# Reading a vibrational frequency from a crossing

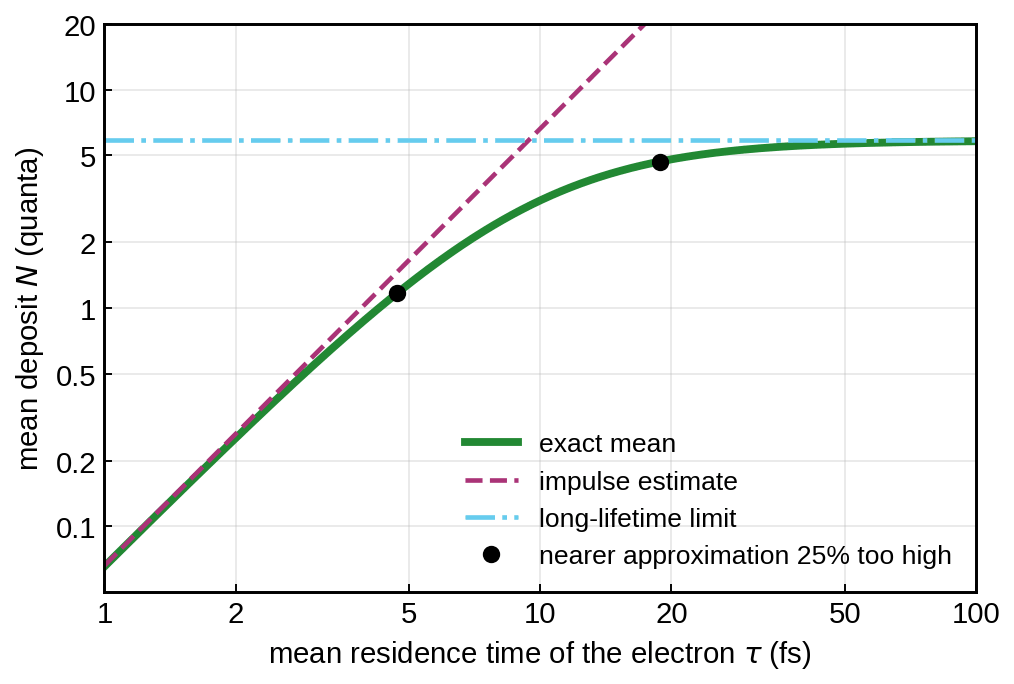

An electron from a tunnelling tip may lodge briefly on a Si–Cl bond at a chlorine-covered silicon surface. The charged bond prefers a different length, so its atoms start to move; when the electron leaves, some vibrational energy stays behind. The figure shows the mean energy left per visit, in vibrational quanta, for a harmonic model in which charging shifts the equilibrium length but not the frequency. Visits end at random, with mean duration $\tau$.

The vibrational frequency is not plotted, but the two broken lines contain it. For short visits the atoms receive a kick: momentum grows with time, energy with its square, and the deposit is $2S(\omega\tau)^2$. Here $\omega$ is the angular frequency, and $S$ is the energy, in quanta, needed to stretch the neutral bond to the charged bond's preferred length. For long visits the deposit averages over many oscillations and settles at $2S$. The two expressions are equal when $\omega\tau=1$, whatever the value of $S$.

Read the time $\tau_c$ at which the magenta and light blue lines cross. The vibrational quantum is then

$$\hbar\omega=\frac{\hbar}{\tau_c}=\frac{658\ \text{meV fs}}{\tau_c},$$

which comes out near 70 meV, a rough typical value for the Si–Cl stretch. The black points offer a check. The full curve is $N=2S(\omega\tau)^2/[1+(\omega\tau)^2]$, so an excess of 25% occurs at $\omega\tau=\tfrac12$ for the kick and at $\omega\tau=2$ for the plateau. Doubling the time of the left point, or halving that of the right one, should return your $\tau_c$.

The oscillation period is $2\pi\tau_c$, about 60 fs. Find that time on the green curve: it is already almost flat. Even at the right-hand point, where the mean visit lasts only about a third of a period, the deposit has reached four fifths of its limit. No full oscillation is needed: a visit of exactly a quarter period already leaves $2S$ quanta, as much as the plateau, and one of half a period leaves $4S$.